\section*{Response of a strained-beam resonant pressure gauge}

\textbf{Question.} A clamped--clamped polysilicon beam lies on a differential pressure diaphragm, and its fundamental frequency $f$ reads the pressure difference $p$. How do frequency and sensitivity respond when the beam is made longer, thinner or prestrained, when the diaphragm is thickened, or when the beam is moved towards the rim?

\subsection*{Frequency law}

Premises: a straight, narrow, undamped Euler--Bernoulli beam of length $L$, thickness $h$, Young's modulus $E$ and density $\rho$; small vibration along the thickness; anchors at rest during the vibration. The axial strain $e$ is uniform, small, measured from the stress-free length and positive in tension.

Per unit width the bending stiffness is $Eh^3/12$ and the axial force is $Ehe$. With $\xi=x/L$, a mode $W(\xi)$ of angular frequency $\omega=2\pi f$ obeys
\begin{equation}
W''''-uW''=\Omega^2W,\qquad u=\frac{12eL^2}{h^2},\qquad \Omega^2=\frac{12\rho\,\omega^2L^4}{Eh^2},
\label{eq:beam}
\end{equation}
with $W=W'=0$ at both ends. At $u=0$ the fundamental has $\Omega=k^2$, where $k=4.7300$ is the first positive root of $\cos k\cosh k=1$, and the shape
\begin{equation}
\phi=\cosh k\xi-\cos k\xi-\sigma(\sinh k\xi-\sin k\xi),\qquad
\sigma=\frac{\cosh k-\cos k}{\sinh k-\sin k}.
\end{equation}
Its integrals are
\begin{equation}
\int_0^1\phi^2\,d\xi=1,\qquad \int_0^1\phi''^2\,d\xi=k^4,\qquad
J=\int_0^1\phi'^2\,d\xi=\sigma k(\sigma k-2)=12.30.
\end{equation}
One-mode approximation: keep $W=\phi$ under strain. Multiplying \eqref{eq:beam} by $\phi$ and integrating by parts gives $\Omega^2=k^4+Ju$, that is
\begin{equation}
f=f_0\sqrt{1+Ge},\qquad G=\gamma\frac{L^2}{h^2},\qquad
f_0=\frac{k^2h}{2\pi L^2}\sqrt{\frac{E}{12\rho}},
\label{eq:law}
\end{equation}
with $\gamma=12J/k^4=0.295$. At $e=0$ the fractional sensitivity per unit strain is $G/2=0.1475\,(L/h)^2$.

\subsection*{From pressure to strain}

The diaphragm is a clamped, isotropic, linear Kirchhoff plate without prestress: radius $a$, thickness $t$, modulus $E_d$, Poisson ratio $\nu$. Positive $p$ pushes it towards the face carrying the beam. Its deflection at radius $r$ is
\begin{equation}
w=\frac{p\,(a^2-r^2)^2}{64D},\qquad D=\frac{E_dt^3}{12(1-\nu^2)},
\end{equation}
and the radial strain of that face is $-(t/2)\,d^2w/dr^2=pt(a^2-3r^2)/(32D)$.

The beam lies along a diameter, centred at $r_c$. In the model it stays straight, does not load the plate, and takes up the mean surface strain between its anchors. The mean of $r^2$ there is $r_c^2+L^2/12$, so with a prestrain $e_0$
\begin{equation}
e=e_0+cp,\qquad c=\frac{3(1-\nu^2)}{8E_dt^2}\left(a^2-3r_c^2-\frac{L^2}{4}\right).
\label{eq:c}
\end{equation}
The absolute and fractional pressure sensitivities at $p=0$ follow:
\begin{equation}
K=\frac{df}{dp}=\frac{f_0Gc}{2\sqrt{1+Ge_0}},\qquad
S=\frac{K}{f}=\frac{Gc}{2(1+Ge_0)}.
\label{eq:sens}
\end{equation}

\subsection*{Prediction by reasoning}

Start from $e_0=0$, $r_c=0$ and change one thing at a time. The product $Ge$ is the ratio of tension stiffness to bending stiffness. Note that $f_0G\propto1/h$, independent of $L$.

\begin{enumerate}
\item \emph{Double $L$.} $f_0$ falls to a quarter and $G$ quadruples, so their product is unchanged. The longer beam averages over less strained surface: $c$ and $K$ fall by the factor $(a^2-L^2)/(a^2-L^2/4)$, with $L$ the original length. $S$ changes by four times this factor.
\item \emph{Halve $h$.} $f_0$ halves, $G$ quadruples, $c$ stays. Hence $S$ quadruples and $K$ doubles.
\item \emph{Add tensile prestrain.} This adds stiffness that does not respond to pressure. $f$ rises by the factor $\sqrt{1+Ge_0}$; $K$ is divided by this factor and $S$ by its square.
\item \emph{Add compressive prestrain}, short of buckling. Now $1+Ge_0<1$: $f$ falls, $K$ and $S$ rise.
\item \emph{Double $t$.} The beam is unchanged and $c\propto t^{-2}$. Both sensitivities fall to a quarter.
\item \emph{Move the beam outward.} $c$ decreases and changes sign at $r_c^*=\sqrt{(a^2-L^2/4)/3}$. Beyond this radius positive pressure compresses the beam and lowers $f$.
\end{enumerate}

\subsection*{Calculation}

All parameters are assumed, and the results are the model's. Beam: $L=200\,\mu$m, $h=2\,\mu$m, $E=160$ GPa, $\rho=2300$ kg/m$^3$. Diaphragm: $a=1000\,\mu$m, $t=40\,\mu$m, $E_d=160$ GPa, $\nu=0.25$. The reference gauge (index r) then has $S_r=0.200$\,\% per kPa, $K_r=859$ Hz/kPa and $r_c^*=574\,\mu$m. Cases 3 and 4 assume prestrains of $300$ and $-100$ ppm; case 6 assumes $r_c=800\,\mu$m.

To check the one-mode law, solve \eqref{eq:beam} with a combination of $\cosh\alpha(\xi-\frac12)$ and $\cos\beta(\xi-\frac12)$. Substitution and the clamping conditions give
\begin{equation}
\alpha^2-\beta^2=u,\qquad \Omega=\alpha\beta,\qquad
\alpha\tanh\frac{\alpha}{2}\cos\frac{\beta}{2}+\beta\sin\frac{\beta}{2}=0,
\label{eq:full}
\end{equation}
with $\pi<\beta<2\pi$ for the fundamental and $f=f_0\Omega/k^2$. The frequency vanishes as $\alpha\to0$, $\beta\to2\pi$. A straight beam therefore requires $e>-\pi^2h^2/(3L^2)$, which is $-329$ ppm for the reference dimensions; case 4 satisfies this.

The one-mode law \eqref{eq:law} follows the full solution \eqref{eq:full} closely except near buckling, as the plot of $f$ against $e$ for $L=200\,\mu$m and $h=2\,\mu$m shows: the full frequency vanishes at $-329$ ppm, where the one-mode value is still finite. Pressure moves the beam along the curve from $e_0$ by $cp$, so $K$ is proportional to the slope, which is steeper under the compression of case 4 and flatter under the tension of case 3.

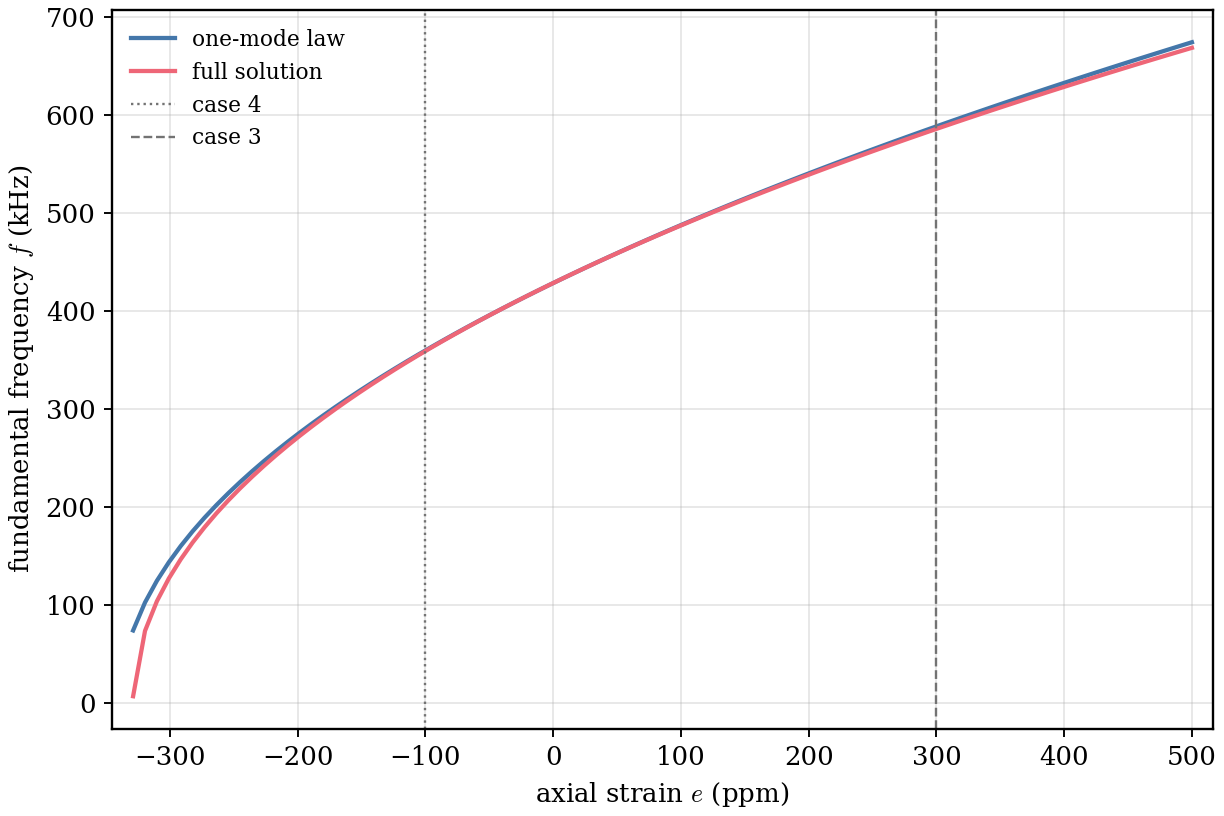

The table lists the shift $\Delta f=f(p)-f(0)$ at $p=20$ kPa from \eqref{eq:law} and \eqref{eq:c}, and $\Delta f_{\rm full}$ from \eqref{eq:full}. The sensitivities come from \eqref{eq:sens}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $f(0)$ (kHz) & $S/S_r$ & $K/K_r$ & $\Delta f$ (kHz) & $\Delta f_{\rm full}$ (kHz)\\
\hline
Reference & $429$ & 1 & 1 & $16.9$ & $16.8$\\
1. $2L$ & $107$ & $3.88$ & $0.970$ & $15.5$ & $15.4$\\
2. $h/2$ & $214$ & $4$ & $2$ & $32.0$ & $31.8$\\
3. Tension & $589$ & $0.531$ & $0.728$ & $12.4$ & $12.0$\\
4. Compression & $360$ & $1.42$ & $1.19$ & $19.9$ & $20.2$\\
5. $2t$ & $429$ & $0.250$ & $0.250$ & $4.28$ & $4.27$\\
6. Outward & $429$ & $-0.939$ & $-0.939$ & $-16.5$ & $-16.5$\\
\hline
\end{tabular}
\end{center}

Signs and ratios follow the predictions. The largest relative difference between the last two columns is $3.2$\,\%.

The square root in \eqref{eq:law} is concave, so finite shifts lie below the tangent $Kp$. For the reference gauge $K_rp=17.2$ kHz, against $\Delta f=16.9$ kHz. Reversing the pressure gives a shift of larger magnitude, $-17.5$ kHz.